\section*{Minimum coil current of a purely inductive discharge}

\textbf{Conventions.} SI units. Phasors vary as $e^{j\omega t}$. Currents are peak amplitudes, so a resistance $R$ carrying $I$ absorbs the mean power $\tfrac12RI^2$. $T_e$ is an energy. $n$ is the bulk electron density, taken as uniform.

\textbf{Premises.} The coil heats the plasma through its induced electric field alone; capacitive coupling is left out. The induced current flows in a ring of fixed length $\ell$ and fixed cross-section $S$, uniformly over $S$. The ring has magnetic inductance $L$ and mutual inductance $M$ with the coil. $L$, $M$ and the electron collision frequency $\nu$ do not depend on $n$.

\subsection*{Problem 1: the plasma ring as a resistor}

Find the impedance of the ring from the electron equation of motion. At which density $n_0$ does its resistance equal its magnetic reactance?

\textbf{Solution.} With momentum loss at rate $\nu$,
\begin{equation}
m\frac{dv}{dt}=-eE-m\nu v
\quad\Rightarrow\quad
v=-\frac{eE}{m(\nu+j\omega)} .
\end{equation}
The current density is $J=-env$. The ring voltage is $E\ell$ and the ring current is $JS$. Their ratio is
\begin{equation}
Z_e=\frac{\ell m(\nu+j\omega)}{e^2nS}=R_p(1+jq),
\qquad
R_p=\frac{\ell m\nu}{e^2nS},\quad q=\frac{\omega}{\nu}.
\label{eq:ring}
\end{equation}
The term $jqR_p$ is electron inertia. The magnetic field of the ring current adds $j\omega L$.

Setting $R_p=\omega L$ gives
\begin{equation}
n_0=\frac{\ell m\nu}{e^2S\,\omega L},
\qquad
R_p=\frac{\omega L}{x},\quad x=\frac{n}{n_0}.
\label{eq:n0}
\end{equation}
Problems 2 to 6 take the resistive limit $q\to0$. Problem 7 restores $q$.

\subsection*{Problem 2: the resistance seen by the coil}

The ring is the closed secondary of a transformer whose primary is the coil, with inductance $L_c$ and resistance $R_c$. Find the resistance $R_s$ that the plasma adds in series with the coil, and its largest value.

\textbf{Solution.} The loop equations are
\begin{align}
V&=(R_c+j\omega L_c)I+j\omega M I_p,\\
0&=j\omega M I+(R_p+j\omega L)I_p .
\end{align}
Eliminate $I_p$:
\begin{equation}
\frac{V}{I}=R_c+j\omega L_c+\frac{\omega^2M^2}{R_p+j\omega L}.
\end{equation}
The real part of the last term is
\begin{equation}
R_s=\frac{\omega^2M^2R_p}{R_p^2+\omega^2L^2}.
\end{equation}
Insert $R_p=\omega L/x$:
\begin{equation}
R_s=2R_m\frac{x}{1+x^2},
\qquad
R_m=\frac{\omega M^2}{2L}.
\label{eq:Rs}
\end{equation}
Since $1+x^2-2x=(1-x)^2\ge0$, $R_s\le R_m$, with equality at $x=1$. Thus $R_m$ is the maximum resistance, and $n_0$ is the density at which it is reached.

The two limits are
\[
R_s\to2R_mx\quad(x\to0),\qquad R_s\to2R_m/x\quad(x\to\infty).
\]
At low density the coil's field fixes the ring voltage, and a better conductor absorbs more. At high density the ring reactance fixes the ring current, and a better conductor absorbs less.

\subsection*{Problem 3: the power loss}

Ions leave a cylinder of radius $a$ and height $H$ through all its walls. Show that the loss power is $Bn$ with $B$ independent of $n$.

\textbf{Solution.} Further premises:
\begin{itemize}
\item Volume recombination is left out, so each electron--ion pair ends at the wall.
\item The positive-ion density at the sheath edge is $hn$ with constant $h$. Negative ions are absent there; their effect on the bulk profile is contained in $h$.
\item The ions are cold, the electrons are Maxwellian and the sheath is collisionless. The ions then enter it at the Bohm speed $u_B=\sqrt{T_e/M_i}$.
\item Ionisation proceeds from the ground state of a gas of fixed density $n_g$.
\end{itemize}
With wall area $A=2\pi a(a+H)$ and volume $V_p$, the steady pair balance is
\begin{equation}
n_gk_{iz}(T_e)\,nV_p=hn\,u_B(T_e)A .
\end{equation}
The density $n$ cancels. If $k_{iz}/u_B$ rises with $T_e$, the balance has at most one root. The root fixes $T_e$ from $n_g$ and the geometry, whatever the density.

Let $E_T$ be the energy absorbed per pair lost. It covers ionisation, excitation and dissociation in the volume, and the kinetic energy that the pair carries to the wall. For constant $E_T$,
\begin{equation}
P_{loss}=Bn,\qquad B=E_T\,h\,u_BA .
\label{eq:B}
\end{equation}

\subsection*{Problem 4: the minimum current}

Equate absorbed and lost power at a fixed coil current $I$. For which $I$ does a steady plasma with $n>0$ exist, and what is its density?

\textbf{Solution.} The absorbed power is
\begin{equation}
P_{abs}=\tfrac12I^2R_s=I^2R_m\frac{x}{1+x^2}.
\end{equation}
The loss is $Bn_0x$. Divide the balance by $x>0$:
\begin{equation}
\frac{I^2R_m}{1+x^2}=Bn_0 .
\end{equation}
The left side falls with $x$ from its limit $I^2R_m$ at $x\to0$. A root $x>0$ therefore requires $I^2R_m>Bn_0$, that is
\begin{equation}
I>I_{min}=\sqrt{\frac{Bn_0}{R_m}} .
\label{eq:Imin}
\end{equation}
The root is
\begin{equation}
n=n_0\sqrt{\left(\frac{I}{I_{min}}\right)^2-1}.
\label{eq:n}
\end{equation}

The threshold has a simple origin. At low density both absorption and loss are proportional to $n$, so a lower density does not help to close the balance. The current alone decides which slope is larger.

The density starts from zero at $I_{min}$ with a vertical tangent. For $I\gg I_{min}$ it approaches $n_0I/I_{min}$, linear in the current.

\subsection*{Problem 5: growth, decay and stability}

Let a density rise $dn$ cost the energy $C\,dn$ with constant $C>0$. Show that the state \eqref{eq:n} is stable at fixed current, and that the plasma dies out for $I\le I_{min}$.

\textbf{Solution.} Energy balance reads $C\,dn/dt=P_{abs}-Bn$. With $i=I/I_{min}$ and $\tau=C/B$,
\begin{equation}
\tau\frac{dx}{dt}=x\left(\frac{i^2}{1+x^2}-1\right).
\label{eq:dyn}
\end{equation}

\emph{Above threshold.} Put $x_*^2=i^2-1$. Then
\begin{equation}
\tau\frac{dx}{dt}=\frac{x\,(x_*^2-x^2)}{1+x^2}.
\end{equation}
The density rises for $0<x<x_*$ and falls for $x>x_*$. Every start with $x>0$ leads to $x_*$, and $x=0$ is unstable. A small deviation from $x_*$ decays at the rate
\begin{equation}
\gamma=\frac{2}{\tau}\,\frac{x_*^2}{1+x_*^2}=\frac{2}{\tau}\left(1-\frac{1}{i^2}\right).
\end{equation}
This rate goes to zero at threshold, so the plasma settles ever more slowly as $I\to I_{min}$ from above.

\emph{Below threshold.} For $i<1$ the bracket in \eqref{eq:dyn} is at most $i^2-1<0$. Hence
\begin{equation}
x(t)\le x(0)\,e^{-(1-i^2)t/\tau}.
\end{equation}
At $i=1$ the right side of \eqref{eq:dyn} is $-x^3/(1+x^2)$, and the density again falls to zero.

\subsection*{Problem 6: what sets the threshold, and what it costs}

(a) Write $I_{min}$ in terms of the ring and coil data. (b) How does it scale with $E_T$? (c) Find the source power and the current of highest power efficiency.

\textbf{Solution.} (a) Insert \eqref{eq:n0} and \eqref{eq:Rs} in \eqref{eq:Imin}:
\begin{equation}
I_{min}^2=\frac{2B\,\ell m\nu}{e^2S\,\omega^2M^2}.
\label{eq:Idata}
\end{equation}
The ring inductance $L$ has dropped out. It limits the density above threshold but does not move the threshold.

(b) Since $B\propto E_T$ at fixed $h$, $u_B$ and $A$,
\begin{equation}
I_{min}\propto\sqrt{E_T}.
\end{equation}
At fixed current the plasma survives for $E_T$ below the critical value
\begin{equation}
E_{crit}=E_T\left(\frac{I}{I_{min}}\right)^2 ,
\label{eq:Ecrit}
\end{equation}
where $I_{min}$ belongs to the $E_T$ on the right.

(c) On the steady branch $I^2=I_{min}^2(1+x^2)$ and $Bn_0=R_mI_{min}^2$. Coil loss plus plasma power is
\begin{equation}
P_{src}=I_{min}^2\left[\tfrac12R_c(1+x^2)+R_mx\right].
\end{equation}
$P_{src}$ rises with $x$. The source must therefore deliver more than $\tfrac12R_cI_{min}^2$ to hold a plasma.

The efficiency is $\eta=R_s/(R_s+R_c)$, which rises with $R_s$. Its maximum lies at $x=1$, where
\begin{equation}
\eta_{max}=\frac{R_m}{R_m+R_c},\qquad I=\sqrt2\,I_{min}.
\end{equation}

\subsection*{Problem 7: electron inertia}

Restore $q=\omega/\nu$ from \eqref{eq:ring}. Find the new threshold $I_q$ and the new density. At which $\nu$ is $I_q$ lowest if $B$ is held fixed?

\textbf{Solution.} The ring impedance is now $R_p(1+jq)+j\omega L$. The elimination of Problem 2 gives
\begin{equation}
R_s=\frac{\omega^2M^2R_p}{R_p^2+(\omega L+qR_p)^2}
=2R_m\frac{x}{1+(x+q)^2}.
\end{equation}
The power balance for $x>0$ becomes
\begin{equation}
1+(x+q)^2=\left(\frac{I}{I_{min}}\right)^2,
\end{equation}
with $I_{min}$ still defined by \eqref{eq:Imin}. The positive root is
\begin{equation}
n=n_0\left[\sqrt{\left(\frac{I}{I_{min}}\right)^2-1}-q\right],
\qquad
I>I_q=I_{min}\sqrt{1+q^2}.
\label{eq:inertia}
\end{equation}
Inertia raises the threshold by the factor $\sqrt{1+q^2}$ and lowers the density at given current by $qn_0$. For $q\to0$ both results return to those of Problem 4.

With \eqref{eq:Idata},
\begin{equation}
I_q^2=\frac{2B\,\ell m}{e^2SM^2}\,\frac{\nu^2+\omega^2}{\nu\,\omega^2}.
\end{equation}
The factor $(\nu^2+\omega^2)/\nu=\nu+\omega^2/\nu$ is smallest at $\nu=\omega$. For $\nu>\omega$ resistance dominates the threshold, and for $\nu<\omega$ inertia does.

Relation \eqref{eq:Ecrit} keeps its form with $I_q$ in place of $I_{min}$, because $q$ does not depend on $E_T$.

\subsection*{Problem 8: a chlorine etch plasma}

A model chlorine plasma at 2 Pa fills a cylinder with $a=$ 15 cm and $H=$ 10 cm. The coil runs at 1 MHz. The ions are taken as Cl$_2^+$ with mass 70.9 amu.

Assumed plasma parameters:
\begin{itemize}
\item gas temperature 500 K and collision rate coefficient $k_m=$ 1.0 × 10⁻¹³ m$^3$/s;
\item $T_e=$ 3 eV and $h=$ 0.3;
\item energy per pair $E_T=$ 150 eV.
\end{itemize}
Assumed circuit parameters:
\begin{itemize}
\item ring radius 9 cm, so $\ell$ is its circumference, and $S=$ 30 cm$^2$;
\item $L=$ 1.5 × 10⁻⁷ H, $L_c=$ 2 × 10⁻⁶ H and $R_c=$ 0.3 $\Omega$;
\item coupling coefficient $k=$ 0.5, with $M=k\sqrt{L_cL}$.
\end{itemize}
A reference gas has the same parameters except for a smaller assumed energy per pair of 60 eV.

(a) Find the minimum current. (b) Find density and power at 30 A. (c) What happens in each gas at 18 A?

\textbf{Solution.} (a) The ideal-gas law gives $n_g=p/(k_BT_g)=$ 2.90 × 10²⁰ m$^{-3}$. Then $\nu=n_gk_m=$ 2.90 × 10⁷ s$^{-1}$ and $q=$ 0.217. Here $\nu>\omega$, so the threshold is on its resistive side.

From \eqref{eq:n0} and \eqref{eq:Rs},
\[
n_0=\text{2.06 \times 10^{11} cm}^{-3},\qquad
R_m=\text{1.57 }\Omega .
\]
The Bohm speed is 2.02 km/s, and \eqref{eq:B} gives $Bn_0=$ 706 W. The resistive threshold \eqref{eq:Imin} is
\[
I_{min}=\text{21.2 A}.
\]
Inertia multiplies it by 1.023, so that $I_q=$ 21.7 A.

(b) The current of 30 A lies above $I_q$. The resistive law \eqref{eq:n} gives $n=$ 2.06 × 10¹¹ cm$^{-3}$. With inertia, \eqref{eq:inertia} gives $n=$ 1.61 × 10¹¹ cm$^{-3}$. The plasma then absorbs $Bn=$ 554 W. The coil resistance takes $\tfrac12R_cI^2=$ 135 W, and the source delivers 689 W.

The two gases compare as follows, with inertia included and both densities at 30 A.

\begin{center}
\begin{tabular}{lcc}
 & chlorine model & reference \\ \hline
$E_T$ (eV) & 150 & 60 \\
$I_q$ (A) & 21.7 & 13.7 \\
$n$ (cm$^{-3}$) & 1.61 × 10¹¹ & 3.67 × 10¹¹ \\
$P_{abs}$ (W) & 554 & 504
\end{tabular}
\end{center}

The larger energy per pair raises the threshold by $\sqrt{E_T/E_{ref}}=$ 1.58. At equal current it also lowers the density.

(c) The current of 18 A exceeds the reference threshold but not that of the chlorine model. The reference gas holds a steady inductive plasma. In the chlorine model absorption stays below loss at every density, and the plasma decays. By \eqref{eq:Ecrit} with $I_q$, this current sustains a plasma for an energy per pair below 103 eV. The chlorine model needs 150 eV, so its coil current must rise above 21.7 A.

Why does a current of 18 A hold a plasma in the reference gas but not in the chlorine model? The absorbed power with inertia included is plotted against density at 18 A and 30 A, together with the losses for $E_T=$ 150 eV (chlorine model) and 60 eV (reference gas), all other parameters being those listed above. At 18 A the absorption curve crosses the reference loss line but lies below the chlorine line at every $n>0$, whereas at 30 A it crosses the chlorine line and a steady plasma exists.

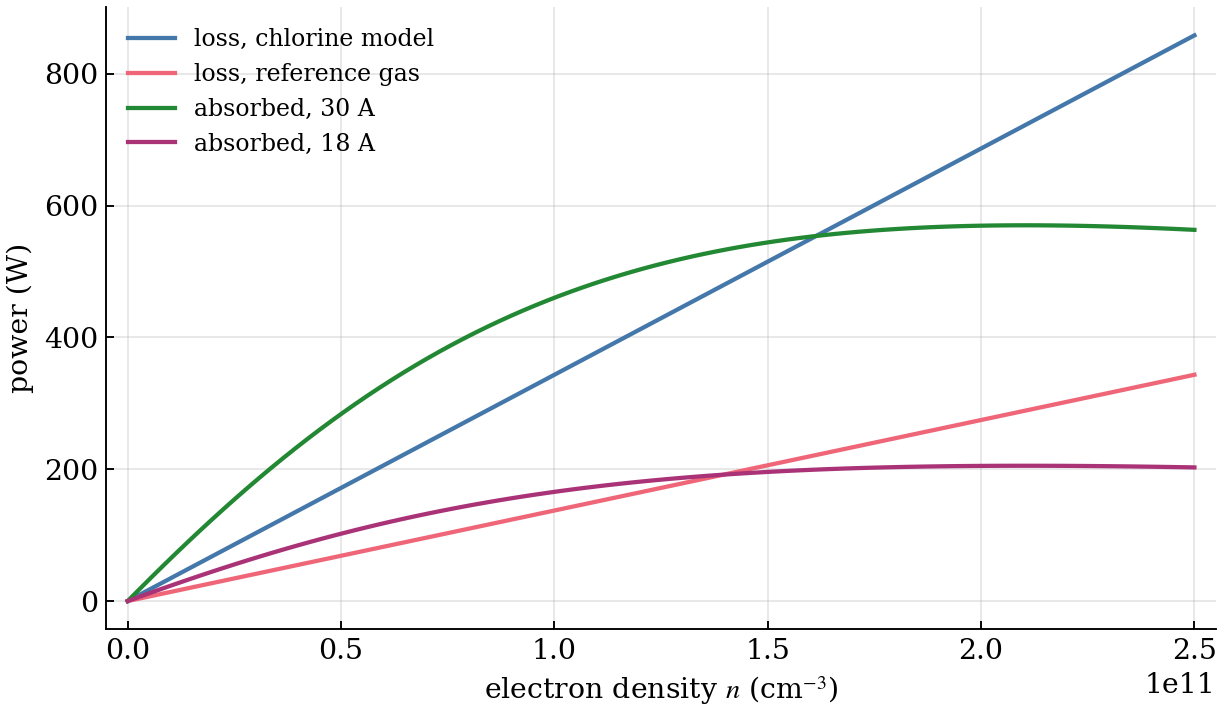

